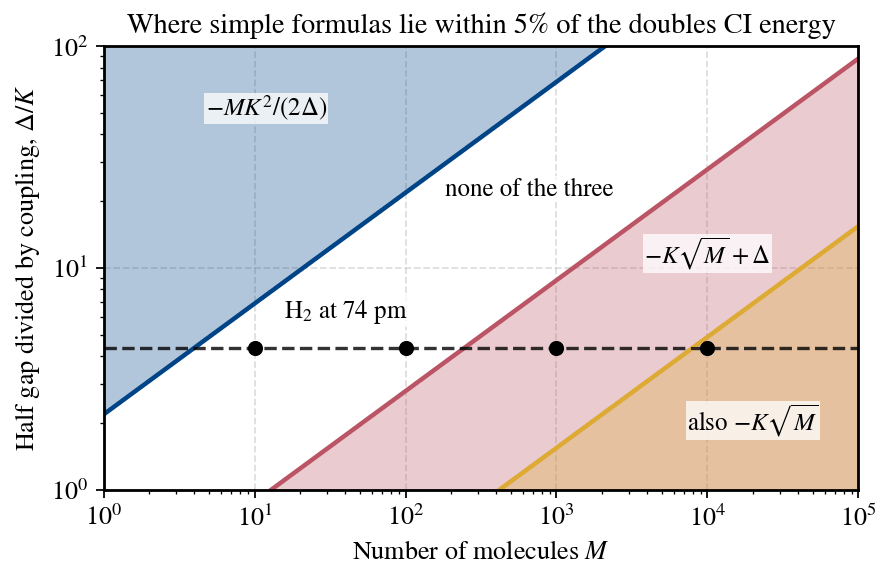

**Claim:** "For many noninteracting molecules, the correlation energy from doubles CI grows as the square root of their number, so $-K\sqrt M$ is good enough for a large collection."

**What limits it:** the stretch of the dashed line between the red and yellow borders. The line represents H₂ near its equilibrium bond length, in a minimal basis. The dot at a thousand molecules lies in the pink region, but still outside the tan one where the bare square root is accurate to 5%. Follow the line to the yellow border to see how large "large" has to be.

Doubles CI allows only two electrons to be excited in the whole collection. Here this gives

$$E_D=\Delta-\sqrt{\Delta^2+MK^2},$$

where $2\Delta$ is the energy cost of exciting both electrons of one molecule, and $K$ couples that excitation to the Hartree–Fock state. For large $M$, the bare square root misses the constant $\Delta$, a relative error that fades only as $1/\sqrt M$. Once $\Delta$ is added, the remaining relative error fades as $1/M$. That one constant accounts for the whole horizontal distance between the two borders, a factor of about 30 in $M$.

The range for the corrected formula can be read at the bottom edge. There $\Delta/K=1$, and the red border starts near $M=13$. Along each border $M$ grows as $(\Delta/K)^2$, so

$$-K\sqrt M+\Delta\quad\text{is good to 5\% for}\quad M\gtrsim 13\,(\Delta/K)^2 .$$

For H₂, $\Delta/K\approx4.4$, which gives $13\times19\approx250$ molecules and upward. At the other end, the linear formula $-MK^2/(2\Delta)$ serves only until the dashed line leaves the blue region, before the first dot. In the white gap, use the full root.

The 5% refers to the doubles CI energy. The exact correlation energy in the same basis stays proportional to $M$, so in the pink region a simple formula accurately reproduces a method that is itself failing.